\section*{Triethylamine over a methacrylate resist: predict the response}

A methacrylate resist film holds photoacid at uniform concentration $A_0$. Air above it carries triethylamine at constant concentration $C_g$ while the wafer waits for its bake. One condition is then doubled. Does the neutralised layer grow or shrink, and by what factor? Cover the text below each \textbf{Pause} until you have an answer.

\subsection*{The model and its law}

The premises are these. The acid is immobile and is lost to the amine alone. One amine molecule neutralises one acid molecule, immediately and irreversibly. A plane front at depth $x$ therefore separates neutralised resist from acidic resist, and the concentration of dissolved amine is zero at the front.

Let $C_s$ be the gas concentration at the resist surface. The air delivers the flux $J=h(C_g-C_s)$, which defines the transfer velocity $h$. Just inside the surface the dissolved concentration is $KC_s$, with a constant partition coefficient $K$. In the neutralised layer the amine has constant diffusivity $D$ and a quasi-steady, linear profile, so that $J=DKC_s/x$.

\textbf{Pause.} Two steps carry the same flux in series. What happens to their resistances?

They add. Eliminating $C_s$ gives
\begin{equation}
J=\frac{C_g}{\dfrac{1}{h}+\dfrac{x}{DK}} .
\label{eq:flux}
\end{equation}
Amine stored in the layer is neglected against neutralised acid, so $A_0\,dx/dt=J$. Integration from $x=0$ at $t=0$ gives
\begin{equation}
G(x)\equiv\frac{x}{h}+\frac{x^2}{2DK}=\frac{C_g t}{A_0} .
\label{eq:law}
\end{equation}
The positive root is
\begin{equation}
x=\frac{DK}{h}\left[\sqrt{1+\frac{2h^2C_g t}{DKA_0}}-1\right].
\label{eq:root}
\end{equation}
The two terms of $G$ are equal at
\begin{equation}
x_c=\frac{2DK}{h} .
\label{eq:xc}
\end{equation}
For $x\ll x_c$ the air term dominates and $x\propto t$. For $x\gg x_c$ the film term dominates and $x\propto\sqrt{t}$. At $x=x_c$ the local exponent $d\ln x/d\ln t$ is $2/3$, between the two limits.

\subsection*{The reference case}

The air is at 296 K and 101325 Pa, with an amine mole fraction of 10 nmol/mol. The ideal gas law gives $C_g=$ 412 nmol/m$^3$. The model uses these assumed parameters: $h=$ 5 mm/s, $D=$ 100 nm$^2$/s, $K=$ 500000, $A_0=$ 100 mol/m$^3$ and a film thickness of 100 nm. The numerical results belong to this model.

The linear profile stores $KC_sx/2$ of amine per area, while the front has neutralised $A_0x$ of acid. Since $C_s<C_g$, the ratio of the two is below $KC_g/(2A_0)=$ 0.103\%.

Equation \eqref{eq:xc} gives $x_c=$ 20 nm. After a delay of 1800 s, equation \eqref{eq:root} gives $x=$ 19.0 nm. This is below $x_c$, so the air term is the larger one.

In each change below, all parameters that are not named keep their reference values. Because $G$ increases with $x$, a trial depth can be tested by inserting it into $G$: if the result exceeds the available $C_gt/A_0$, the trial depth is too large.

\subsection*{Change 1: twice the amine}

\textbf{Pause.} Does twice the amine give twice the depth?

\emph{Reasoning.} The right side of \eqref{eq:law} doubles. Doubling $x$ would double the linear term but quadruple the quadratic one, which is too much. Multiplying $x$ by $\sqrt2$ would double the quadratic term but leave the linear one short. The depth therefore rises by a factor between $\sqrt2$ and 2.

\emph{Calculation.} The new depth is 29.8 nm, a factor of 1.57.

\subsection*{Change 2: twice the transfer velocity}

\textbf{Pause.} Faster air transfer brings amine to the surface more readily. Which term of $G$ feels it?

\emph{Reasoning.} The linear term is halved at a given depth, and the quadratic term is unchanged. The front goes deeper. Doubling $x$ would restore the linear term but quadruple the quadratic one, so the factor lies between 1 and 2. It approaches 2 for a very thin neutralised layer and 1 for a very thick one.

\emph{Calculation.} The new depth is 22.7 nm, a factor of 1.19.

\subsection*{Change 3: twice the partition coefficient}

\textbf{Pause.} Can a resist that dissolves twice as much amine double the depth?

\emph{Reasoning.} It cannot. Now the quadratic term is halved and the linear term stays. A factor of $\sqrt2$ in $x$ would restore the quadratic term and raise the linear one, so the factor lies between 1 and $\sqrt2$. Since $K$ enters \eqref{eq:law} through the product $DK$, doubling $D$ has the same effect.

\emph{Calculation.} The new depth is 23.4 nm, a factor of 1.23.

\subsection*{Change 4: twice the photoacid}

\textbf{Pause.} Predict the sign first, then two bounds.

\emph{Reasoning.} Each layer needs twice the amine, so the depth falls. The right side of \eqref{eq:law} is halved, which reverses the argument of Change 1: the factor lies between $1/2$ and $1/\sqrt2$.

\emph{Calculation.} The new depth is 11.7 nm, a factor of 0.615.

\subsection*{Change 5: a filter removes nine tenths of the amine}

\textbf{Pause.} By what factor does the depth fall at the same delay? By what factor may the delay grow at the same depth?

\emph{Reasoning.} The two answers differ. At fixed delay the right side of \eqref{eq:law} falls tenfold, and the depth factor lies between $1/10$ and $1/\sqrt{10}$. At fixed depth the product $C_gt$ must stay the same, so the delay may grow tenfold, whichever term dominates.

\emph{Calculation.} At 1800 s the depth is 3.19 nm, a factor of 0.168. The reference depth is reached after 18000 s.

\subsection*{Does the delay alter the answers?}

\textbf{Pause.} Repeat Changes 1 to 4 for a much shorter and a much longer delay. Which factors rise with time?

The ratio of the quadratic to the linear term is $x/x_c$, which grows with time. Control passes from the air to the film. The response to $h$ must fade and the response to $K$ must strengthen. Equation \eqref{eq:root} gives the following depth factors.

\begin{center}
\begin{tabular}{lccc}
\hline
Delay & 120 s & 1800 s & 10800 s \\
\hline
Reference depth (nm) & 2.22 & 19.0 & 57.4 \\
$C_g$ doubled & 1.84 & 1.57 & 1.48 \\
$h$ doubled & 1.63 & 1.19 & 1.08 \\
$K$ doubled & 1.05 & 1.23 & 1.33 \\
$A_0$ doubled & 0.525 & 0.615 & 0.665 \\
\hline
\end{tabular}
\end{center}

All these depths lie inside the film, as the law requires.

\subsection*{A last prediction: the tie}

At the shortest delay, doubling $h$ deepens the front more than doubling $K$. At the longest delay the order is reversed.

\textbf{Pause.} At what delay do the two changes give the same depth?

Doubling $h$ halves the first term of $G$, and doubling $K$ halves the second. The two altered sums agree at a common new depth if the original terms are equal there, that is, at $x=x_c$. Each altered sum is then $3x_c/(2h)$. Setting this equal to $C_gt/A_0$ gives
\begin{equation}
t_{\mathrm{tie}}=\frac{3DKA_0}{h^2C_g} .
\label{eq:tie}
\end{equation}
For the model this is 1460 s. The reference delay of 1800 s is longer, which explains why $K$ already has the stronger effect there, even though the unaltered front has not yet reached $x_c$: the doubled parameter carries the front beyond $x_c$.

At which delays does doubling $h$ deepen the front more than doubling $K$, and at which is it the reverse? The plot shows the depth factor for each change against the delay, with $C_g=$ 412 nmol/m$^3$, $D=$ 100 nm$^2$/s and $A_0=$ 100 mol/m$^3$ held fixed, and $h$ and $K$ doubled one at a time from their reference values. The factor for $h$ falls with time while that for $K$ rises, and the curves cross at $t_{\mathrm{tie}}$: before it $h$ has the stronger effect, after it $K$.

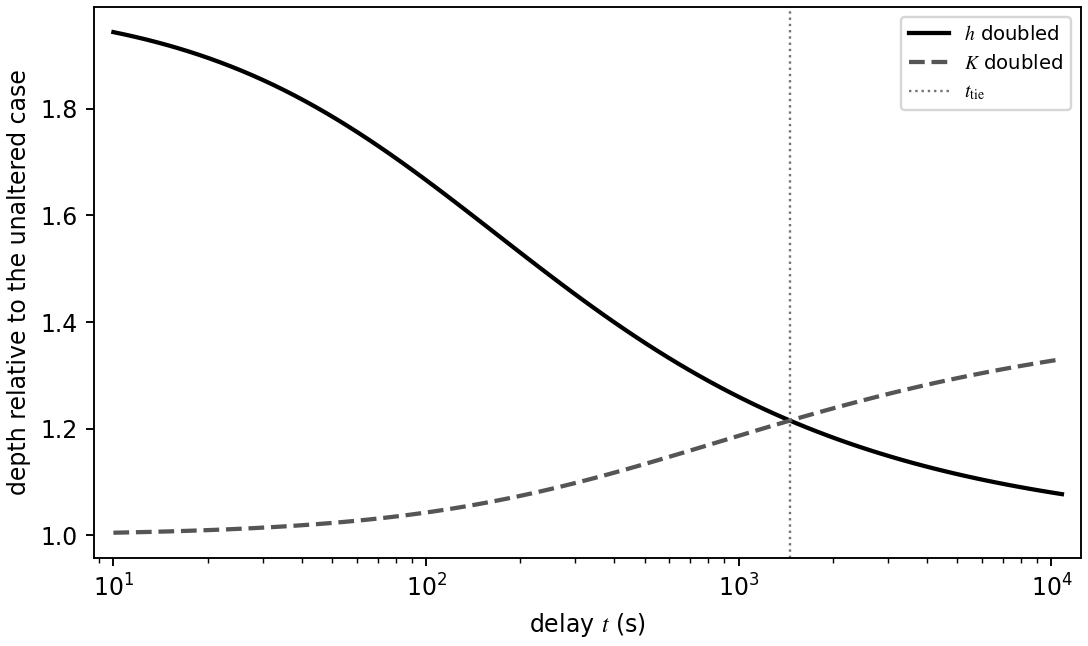

